Appendix. The fourth moment of momentum in a hydrogenic state

1. Conventions and statement

Atomic units are used: ħ, the electron mass, the elementary charge and 4πε₀ are set to 1. Lengths are then in units of the Bohr radius a₀, momenta in ħ/a₀ and energies in hartrees, and the speed of light is 1/α, with α the fine-structure constant. One nonrelativistic electron, without spin, moves in the field of a fixed point nucleus of charge Z > 0:

H = p²/2 − Z/r,  with p² = −∇².  (1)

Bold letters denote three-dimensional vectors, and the same letters in ordinary type their lengths. The state ψ is a normalised eigenfunction of H with finite kinetic energy, negative energy E = −κ²/2 (κ > 0), and definite angular momentum quantum numbers l and m. The spherical harmonics Yₗₘ are normalised to 1. The momentum wave function and the moments of momentum are defined by

φ(𝐩) = (2π)^(−3/2) ∫ exp(−i𝐩·𝐫) ψ(𝐫) d³r,
⟨pᵏ⟩ = ∫ pᵏ |φ(𝐩)|² d³p.  (2)

The result to be proved is that, for principal quantum number n and 0 ≤ l ≤ n − 1,

⟨p⁴⟩ = (Z⁴/n⁴) [8n/(2l + 1) − 3].  (3)

It is independent of m, and for the 1s state it gives ⟨p⁴⟩ = 5Z⁴. Section 2 derives it in position space, from the dependence of the energy on the parameters of the radial equation. Section 3 derives it in momentum space, by solving the integral equation for φ and integrating over the resulting distribution.

2. First derivation: position space and parameter derivatives

The bound states

Write ψ = [u(r)/r] Yₗₘ with u real and ∫ u² dr = 1. Radial integrals run from 0 to ∞, and primes denote derivatives. The radial equation is

−u″/2 + V u = E u,  V(r) = l(l + 1)/(2r²) − Z/r.  (4)

Near the origin its solutions behave as r^(l+1) or as r^(−l). The second behaviour is excluded, for l ≥ 1 by normalisation and for l = 0 by the finite kinetic energy. Substituting u = r^(l+1) exp(−κr) y(s), with s = 2κr, gives Kummer's equation,

s y″ + (2l + 2 − s) y′ + (Z/κ − l − 1) y = 0.  (5)

The solution regular at s = 0 is a power series that grows as exp(s) times a power of s unless it terminates. A normalisable u therefore requires Z/κ − l − 1 = ν, with ν a non-negative integer, and y is then a Laguerre polynomial of degree ν. Hence

κ = Z/n,  E = −Z²/(2n²),  n = ν + l + 1.  (6)

The termination argument does not need l to be an integer. For fixed ν, equations (4) to (6) define a family of normalised functions, behaving as r^(l+1) at the origin, that depends smoothly on Z > 0 and on real l ≥ 0.

Reduction to radial averages

The Fourier transform of p²ψ is p²φ. By Parseval's theorem the moment defined in (2) is thus a squared norm, ⟨p⁴⟩ = ∫ |p²ψ|² d³r. The Schrödinger equation supplies the function under the integral:

p²ψ = 2(E + Z/r) ψ.  (7)

Since u²/r² behaves as r^(2l) at the origin and decays exponentially at infinity, the right side of (7) is square integrable for every l ≥ 0. The fourth moment is therefore finite and equals

⟨p⁴⟩ = 4⟨(E + Z/r)²⟩ = 4E² + 8EZ⟨r⁻¹⟩ + 4Z²⟨r⁻²⟩.  (8)

The two radial averages

Take two members u₁ and u₂ of the family, with the same ν and with parameters (Z₁, l₁) and (Z₂, l₂). Multiply the equation for u₂ by u₁ and the equation for u₁ by u₂, subtract, and integrate. The second derivatives combine into a total derivative, which leaves

(E₂ − E₁) ∫ u₁u₂ dr = ∫ (V₂ − V₁) u₁u₂ dr + ½ [u₂u₁′ − u₁u₂′],  (9)

where the last bracket is taken between 0 and ∞. It vanishes exponentially at infinity and at least as fast as r^(l₁+l₂+1) at the origin, so it drops out.

Let the two members differ in one parameter λ, either Z or l. Divide (9) by the difference in λ and let that difference tend to zero. For neighbouring parameter values the functions u₁u₂, u₁u₂/r and u₁u₂/r² have a common bound that is finite at the origin and decays exponentially. Dominated convergence then allows the limit to be taken under the integrals, and yields the Hellmann–Feynman relation

∂E/∂λ = ⟨∂V/∂λ⟩  at fixed ν.  (10)

At l = 0 the derivative with respect to l is taken from above.

For λ = Z, equation (4) gives ∂V/∂Z = −1/r and equation (6) gives ∂E/∂Z = −Z/n². For λ = l, equation (4) gives ∂V/∂l = (l + ½)/r². Because ν is held fixed, ∂n/∂l = 1, and (6) gives ∂E/∂l = Z²/n³. Therefore

⟨r⁻¹⟩ = Z/n²,  ⟨r⁻²⟩ = Z²/[n³(l + ½)].  (11)

Returning to integer l and inserting (6) and (11) into (8), we obtain

⟨p⁴⟩ = Z⁴/n⁴ − 4Z⁴/n⁴ + 8Z⁴/[n³(2l + 1)]
= (Z⁴/n⁴) [8n/(2l + 1) − 3].  (12)

This is (3). The whole dependence on l comes from ⟨r⁻²⟩.

The origin in s states

The squared norm used in (8) has to be distinguished from the integral obtained by applying the differential operator twice to ψ at r > 0. For l = 0 put v = −u″ = 2(E + Z/r)u, so that ⟨p⁴⟩ = ∫ v² dr. At the origin u vanishes, v′ is finite and v(0) = 2Zu′(0). Two integrations by parts give

⟨p⁴⟩ = ∫ u u⁗ dr + 2Z u′(0)².  (13)

To find u′(0), multiply −u″ = 2(E + Z/r)u by u′ and integrate. The left side gives u′(0)²/2. The right side is ∫ (E + Z/r)(u²)′ dr, which becomes Z⟨r⁻²⟩ after an integration by parts. With (11),

u′(0)² = 2Z⟨r⁻²⟩ = 4Z³/n³.  (14)

The boundary term in (13) is thus 8Z⁴/n³, and comparison with (12) shows that ∫ u u⁗ dr = −3Z⁴/n⁴. Dropping the boundary term would assign a negative mean to the positive quantity p⁴.

Equation (14) also shows that ψ(0) ≠ 0 in every s state, so that p²ψ behaves as 2Zψ(0)/r near the nucleus. By Parseval's theorem ⟨p⁶⟩ = ∫ |∇(p²ψ)|² d³r. The radial integrand, including the volume factor r², behaves as r⁻², and the sixth moment of an s state diverges.

3. Second derivation: momentum space and the four-dimensional sphere

The integral equation

This derivation starts again from (1). The Fourier integral of 1/r with wave vector 𝐊 is 4π/K². By the convolution theorem the Schrödinger equation becomes

D(p) φ(𝐩) = (Z/π²) ∫ φ(𝐪)/|𝐩 − 𝐪|² d³q,  D(p) = p² + κ²,  (15)

in which κ is still to be determined. Following Fock, map momentum space stereographically onto the unit sphere in four dimensions. The image of 𝐩 is the four-component unit vector

ξ = (2κ𝐩/D(p), x),  x = cos χ = (κ² − p²)/(κ² + p²).  (16)

The origin p = 0 goes to the pole x = 1, and p → ∞ goes to the pole x = −1. Solving for the momentum gives p² = κ²(1 − x)/(1 + x) and D = 2κ²/(1 + x).

Let η be the image of 𝐪. Insert (16) into |ξ − η|² = 2 − 2ξ·η and use D(p)D(q) − (κ² − p²)(κ² − q²) = 2κ²(p² + q²). This gives the first of the relations

|ξ − η|² = 4κ² |𝐩 − 𝐪|²/[D(p)D(q)],
dΩ = (2κ/D)³ d³p.  (17)

For neighbouring points the first relation says that lengths in every direction are multiplied by 2κ/D. The second relation, for the surface element dΩ of the sphere, follows from this.

Define Φ(ξ) = D(p)² φ(𝐩). When (17) is inserted into (15), the powers of D(q) cancel under the integral and a factor 1/D(p) cancels between the two sides:

Φ(ξ) = (Z/κ) (1/(2π²)) ∫ Φ(η)/|ξ − η|² dΩ(η).  (18)

By (17), ∫ |Φ|² dΩ = 8κ³ ∫ (p² + κ²)|φ|² d³p. Normalisable states of finite kinetic energy therefore correspond to square-integrable functions on the sphere.

Solution on the sphere

Let S be a hyperspherical harmonic of degree n − 1, with n = 1, 2, …, that is, the restriction to the sphere of a homogeneous harmonic polynomial of that degree in four variables. At a point X = Rξ of four-dimensional space consider the potential

U(X) = (1/(4π²)) ∫ S(η)/|X − η|² dΩ(η).

The function 1/(4π²|X|²) is the Green function of the negative Laplacian in four dimensions. Hence U is harmonic off the sphere, continuous across it and zero at infinity, and its radial derivative drops by S on crossing the sphere outwards. These conditions determine U. They are met by b R^(n−1) S inside and b R^(−n−1) S outside, provided that b(n − 1) + b(n + 1) = 1, or b = 1/(2n). Setting R = 1 gives

(1/(2π²)) ∫ S(η)/|ξ − η|² dΩ(η) = S(ξ)/n.  (19)

The hyperspherical harmonics are complete among square-integrable functions on the sphere, so (19) lists all eigenvalues of the kernel. Equation (18) thus has a nonzero solution if and only if κ = Z/n, and Φ is then a harmonic of degree n − 1. The energy is E = −Z²/(2n²), which identifies n as the principal quantum number.

A rotation of 𝐩 rotates the first three components of ξ and leaves χ unchanged. A state of given l and m therefore has Φ = f(χ)Yₗₘ. A harmonic of degree n − 1 is an eigenfunction of the Laplacian on the sphere with eigenvalue −(n² − 1), so that

f″ + 2 cot χ f′ − l(l + 1) f/sin²χ = −(n² − 1) f.

The substitution f = (sin χ)ˡ C(x) turns this into Gegenbauer's equation,

(1 − x²) C″ − (2l + 3) x C′ + [n² − (l + 1)²] C = 0.  (20)

Its solution regular at both poles is the Gegenbauer polynomial of index l + 1 and degree ν = n − l − 1 ≥ 0. Three properties of this polynomial will be used. It has parity (−1)^ν, so C² is even. It does not vanish at x = ±1. It is orthogonal to every polynomial of lower degree with the weight

W(x) = (1 − x²)^(l+1/2).

All integrals over x run from −1 to 1.

The distribution of momentum

From the definition of Φ and from (17), |φ|² d³p = |Φ|² dΩ/(8κ³D), and 1/D is proportional to 1 + x. Integration over the directions of 𝐩 reduces |Φ|² dΩ to f² sin²χ dχ, which is W C² dx in magnitude. The probability of finding x in the interval dx is therefore

dP = (1 + x) W C² dx/A,  A = ∫ W C² dx.  (21)

The constant A normalises dP because x W C² is odd and integrates to zero. With p² = κ²(1 − x)/(1 + x), every moment becomes a single integral:

⟨pᵏ⟩ = (κᵏ/A) ∫ (1 − x)^(k/2) (1 + x)^(1−k/2) W C² dx.  (22)

The fourth moment

For k = 4 the factor multiplying W C² in (22) is (1 − x)²/(1 + x) = (1 − x)³/(1 − x²). The function W/(1 − x²) is integrable for every l ≥ 0, so the even and odd parts of this factor may be integrated separately. The odd part gives zero. The even part is

(1 + 3x²)/(1 − x²) = 4/(1 − x²) − 3,

and consequently

⟨p⁴⟩ = κ⁴ (4B/A − 3),  B = ∫ W C²/(1 − x²) dx.  (23)

The ratio B/A can be found without evaluating either integral. Since W′ = −(2l + 1) x W/(1 − x²),

d(x W C²)/dx = W C² − (2l + 1) x² W C²/(1 − x²) + 2 W C x C′.

Integrate this identity from −1 to 1. The left side gives zero, because W vanishes at both ends. The first term on the right gives A. In the second, x²/(1 − x²) = 1/(1 − x²) − 1, so that it gives −(2l + 1)(B − A). In the third, xC′ equals νC plus a polynomial of lower degree, and orthogonality reduces the integral to 2νA. Thus 0 = A − (2l + 1)(B − A) + 2νA, or

B/A = 2(ν + l + 1)/(2l + 1) = 2n/(2l + 1).  (24)

Inserting (24) and κ = Z/n into (23) gives

⟨p⁴⟩ = (Z⁴/n⁴) [8n/(2l + 1) − 3],

which is again (3).

Which moments exist

With W written out, the integrand of (22) is

(1 − x)^(l+(k+1)/2) (1 + x)^(l+(3−k)/2) C².

Since C(±1) ≠ 0, the integral is finite if and only if both exponents exceed −1. The pole x = −1 sets an upper limit on k, through the large momenta, and the pole x = 1 sets a lower limit, through the small momenta:

−2l − 3 < k < 2l + 5.  (25)

For s states the upper limit is k < 5, so ⟨p⁴⟩ is finite and ⟨p⁶⟩ diverges, in agreement with the end of Section 2. For p states it is k < 7, so ⟨p⁶⟩ is finite and ⟨p⁸⟩ diverges.

The substitution x → −x exchanges the two exponents, as does the replacement k → 2 − k. The scaled moments ⟨(p/κ)ᵏ⟩ of orders k and 2 − k are therefore equal. The case k = 0 gives ⟨p²⟩ = κ² = Z²/n² for every l.

4. The 2s and 2p states of Si¹³⁺

Take the Hamiltonian (1) with Z = 14 and n = 2. Both states have κ = 7 and ⟨p²⟩ = 49 in atomic units, and the energy E = −24.5 hartree, or −666.7 eV.

In the first route, (11) gives ⟨r⁻¹⟩ = 3.50 for both states, with ⟨r⁻²⟩ = 49.00 for 2s and 16.33 for 2p. The first two terms of (8) are common to the two states: 4E² = 2401 and 8EZ⟨r⁻¹⟩ = -9604. The third term is 38416 for 2s and 12805.3 for 2p. The sums, in units of (ħ/a₀)⁴, are

2s:  ⟨p⁴⟩ = (13/16) Z⁴ = 31213,
2p:  ⟨p⁴⟩ = (7/48) Z⁴ = 5602.3.

In the second route, the 2s state has C = 2x and A = π/2, and the 2p state has C = 1 and A = 3π/8. Put t = p/κ, so that x = (1 − t²)/(1 + t²). Equation (21) becomes dP = ρ(t) dt for 0 ≤ t < ∞, with

2s:  ρ(t) = (128/π) t²(1 − t²)²/(1 + t²)⁶,
2p:  ρ(t) = (512/(3π)) t⁴/(1 + t²)⁶.  (26)

The integrals ∫ t⁴ρ dt are 13 and 7/3. Multiplied by κ⁴ = 2401, they reproduce the two values above. Two states with the same ⟨p²⟩ thus have fourth moments in the ratio 5.57.

At large t the 2s density falls as t⁻⁶ and the 2p density as t⁻⁸. For 2p, ∫ t⁶ρ dt = 21, so that ⟨p⁶⟩ = 21κ⁶ = 2.47 × 10⁶ in units of (ħ/a₀)⁶. For 2s, t⁶ρ tends to 128/π. The sixth moment restricted to p < Λ then grows asymptotically as (128/π)κ⁵Λ when the cutoff Λ increases.

The fourth moment enters the energy through the expansion of the relativistic kinetic energy,

[√(1 + α²p²) − 1]/α² = p²/2 − α²p⁴/8 + α⁴p⁶/16 − …

The mean of the second term is the first-order mass–velocity shift. By (3) it is

ΔE = −α²⟨p⁴⟩/8 = −[α²Z⁴/(8n⁴)] [8n/(2l + 1) − 3].  (27)

For Si¹³⁺ this gives −5.65 eV for 2s and −1.01 eV for 2p. By (25), the third term of the expansion has a finite mean in the 2p state and none in the 2s state.

The expansion converges for p < 1/α, which here means t < 19.6. Integrating t⁴ρ from this value of t to infinity shows how much of the fourth moment comes from momenta outside the range of convergence: 15.9 per cent for 2s and 0.102 per cent for 2p.

The plot below shows t⁵ρ(t) for the two densities (26) on a logarithmic axis of t, so that the area under each curve is proportional to ⟨p⁴⟩. The 2s curve peaks at a higher momentum and falls only as t⁻¹, whereas the 2p curve falls as t⁻³. An appreciable part of the 2s area, but almost none of the 2p area, therefore lies beyond the line p = 1/α, which stands at t = 19.6 for Z = 14 and n = 2.

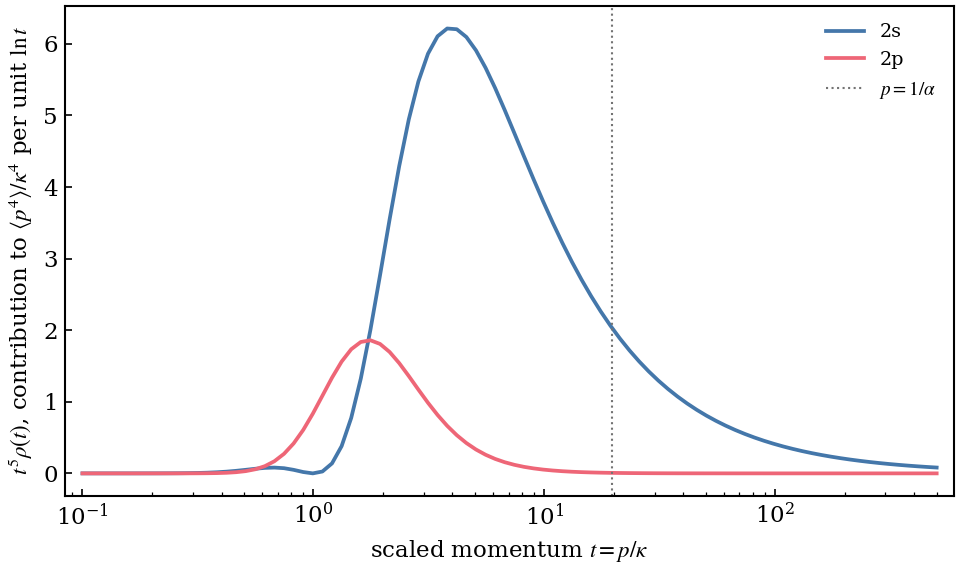

5. What each route assumes

Premises common to both. Both routes use the Hamiltonian (1), with a fixed point nucleus, a pure Coulomb potential and nonrelativistic kinetic energy. Both take a bound state of finite kinetic energy and definite n, l and m, and both define the moment by (2). Each route finds one state for given n, l and m, so they evaluate the same quantity. If the kinetic energy in (1) is replaced by p²/(2μ), with μ a reduced mass, the Hamiltonian is 1/μ times p²/2 − μZ/r. Its eigenfunctions are those of charge μZ, and (3) is multiplied by μ⁴.

The position-space route. The reduction to (8) requires that ψ be an eigenfunction and that the potential times ψ be square integrable. Under these two conditions, ⟨p⁴⟩ is four times the mean square of the difference between the energy and the potential, for any local potential. The Coulomb form enters afterwards in two ways. It gives the spectrum (6) in closed form, and its square has the same dependence on r as the centrifugal term, so that both averages in (8) are parameter derivatives of the energy. The route further needs the continuation of the radial equation to real l at fixed ν, the vanishing of the bracket in (9), and the passage to the limit in (10). These were established from the behaviour r^(l+1) at the origin and the exponential decay at infinity. Neither the normalisation constant of u nor the coefficients of the Laguerre polynomial are needed.

The momentum-space route. Here the Coulomb form enters at the start, through the kernel 1/|𝐩 − 𝐪|², which (17) converts into an inverse squared distance on the sphere. The mapping requires E < 0, so that κ is real and positive. The solution rests on the Green function of the four-dimensional Laplacian and on the completeness of the hyperspherical harmonics. The evaluation of the moment rests on the parity and orthogonality of the Gegenbauer polynomials, and the range (25) on their nonzero end values. Z is never varied, l stays an integer, and no average over r is taken. The definition (2) is integrated directly, so the boundary term of (13) does not arise.

Independence. The two routes share no step beyond the premises: the quantisation κ = Z/n follows in the first from the termination of a series and in the second from the eigenvalues (19). The second can therefore be used to recover the intermediate results of the first. Averaging (7) gives ⟨p²⟩ = 2E + 2Z⟨r⁻¹⟩, and the value ⟨p²⟩ = Z²/n² found at the end of Section 3 yields ⟨r⁻¹⟩ = Z/n². Equating (8) to the value given by (23) and (24) then yields ⟨r⁻²⟩ = Z²/[n³(l + ½)]. Both averages in (11) are thus confirmed without continuing l to non-integer values.